\paragraph{On ``without reaching any Paschen voltage''.} A rigid plate of area $A$ hangs at rest gap $g$ over a fixed electrode, both uncovered, with fringing fields neglected. At displacement $x$ the gap is $d=g-x$. Townsend's criterion with constant $A_1$, $B$ and $\gamma$ gives, at pressure $p$ and with $\Lambda=\ln(1+1/\gamma)$,
\begin{equation}
V_b=\frac{B\,pd}{\ln(A_1pd/\Lambda)},\qquad A_1pd>\Lambda .
\end{equation}
Its derivative vanishes at $A_1pd=\mathrm{e}\Lambda$, where $V_b$ takes its minimum $V_{\min}=\mathrm{e}B\Lambda/A_1$. A voltage below $V_{\min}$ therefore causes no Townsend breakdown at any gap the closing plate passes through.

\paragraph{On ``the spring force is $kx$''.} This is the assumption examined here. It enters through the force balance,
\begin{equation}
V^2(x)=\frac{2kx(g-x)^2}{\varepsilon_0A},
\end{equation}
whose maximum, at $x=g/3$, is the squared pull-in voltage $V_0^2=8kg^3/(27\varepsilon_0A)$. Requiring $V_0<V_{\min}$ gives
\begin{equation}
g<g_0=\left(\frac{27\varepsilon_0AV_{\min}^2}{8k}\right)^{1/3}.
\end{equation}

\paragraph{On what the linear spring omits.} Let four slender legs (length $L$, width $w$, thickness $t$, Young's modulus $E$), initially unstressed, run in opposed pairs from fixed anchors to the plate. Each end keeps zero slope, and symmetry prevents in-plane motion of the plate. With $s$ running from 0 to 1 along a leg, the bending shape is $x(3s^2-2s^3)$, so $k=4Ewt^3/L^3$. The same shape stretches the leg by the strain
\begin{equation}
\epsilon=\frac{1}{2L^2}\int_0^1\left(\frac{du}{ds}\right)^2ds=\frac{3x^2}{5L^2},\qquad u=x(3s^2-2s^3).
\end{equation}
Differentiating the stretching energy $4\cdot\tfrac12EwtL\,\epsilon^2$ with respect to $x$ adds a cubic force:
\begin{equation}
F=k(x+\beta x^3),\qquad \beta=\frac{18}{25t^2}.
\end{equation}
Tension alters the shape at order $x^3$. Since the bending shape minimises the bending energy, this changes the energy at order $x^6$ and leaves $\beta$ intact.

\paragraph{On why the old pull-in point suffices.} The cubic force multiplies $V^2(x)$ by $1+\beta x^2$. The maximum moves by an amount of order $\beta$, but $V^2$ is stationary there, so the move affects its value at order $\beta^2$. Setting $x=g/3$ gives
\begin{equation}
V_{\mathrm{PI}}^2=V_0^2\left(1+\frac{\beta g^2}{9}\right)+O(\beta^2).
\end{equation}
Equating this to $V_{\min}^2$ yields $g^3(1+\beta g^2/9)=g_0^3$, hence to first order
\begin{equation}
g_{\max}=g_0\left(1-\frac{\beta g_0^2}{27}\right)=g_0\left(1-\frac{2g_0^2}{75t^2}\right).
\end{equation}
Stretching lowers the limit.

\paragraph{On the size for a gold switch in nitrogen.} For the gas, the model assumes $A_1=9\ \mathrm{m^{-1}\,Pa^{-1}}$, $B=260\ \mathrm{V\,m^{-1}\,Pa^{-1}}$ and $\gamma=0.01$, so $V_{\min}=362$~V. The plate is a square of side 100~\textmu m; the legs have $L=100$~\textmu m, $w=20$~\textmu m and $t=5$~\textmu m. They are modelled as single crystals along $[100]$. With $C_{11}=192.44$~GPa and $C_{12}=162.98$~GPa at room temperature (compiled values, Blaschke),
\begin{equation}
E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}=43.0\ \mathrm{GPa},
\end{equation}
and $k=430$~N/m. The linear limit is $g_0=4.50$~\textmu m. The correction lowers it by 2.16\,\%, to 4.41~\textmu m; solving the cubic-spring model without expansion gives 4.41~\textmu m. In this model a switch built at $g_0$ would need 375~V to pull in, which exceeds $V_{\min}$.

The correction of the limit from $g_0$ to $g_{\max}$ is plotted against the leg thickness $t$, together with the unexpanded cubic-spring solution, for the same gas, plate and gold, with $L=100$~\textmu m and $w=20$~\textmu m held fixed. Towards thin legs the linear limit rises increasingly far above the cubic-spring solution, and at the thin end the first-order formula lies visibly below that solution. For thick legs the three curves draw together.

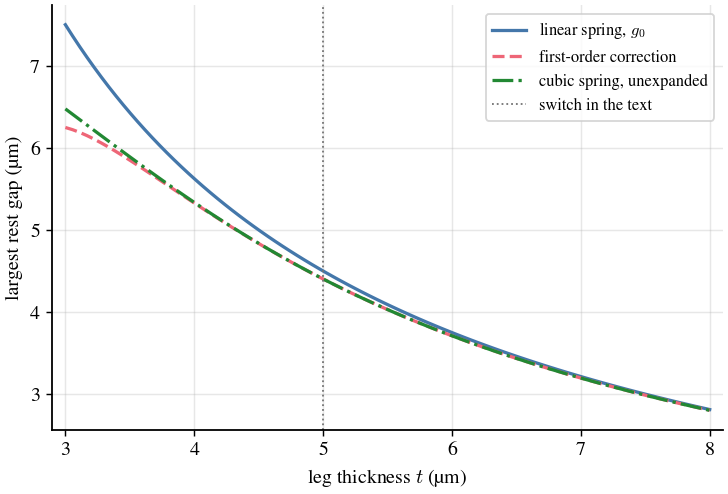

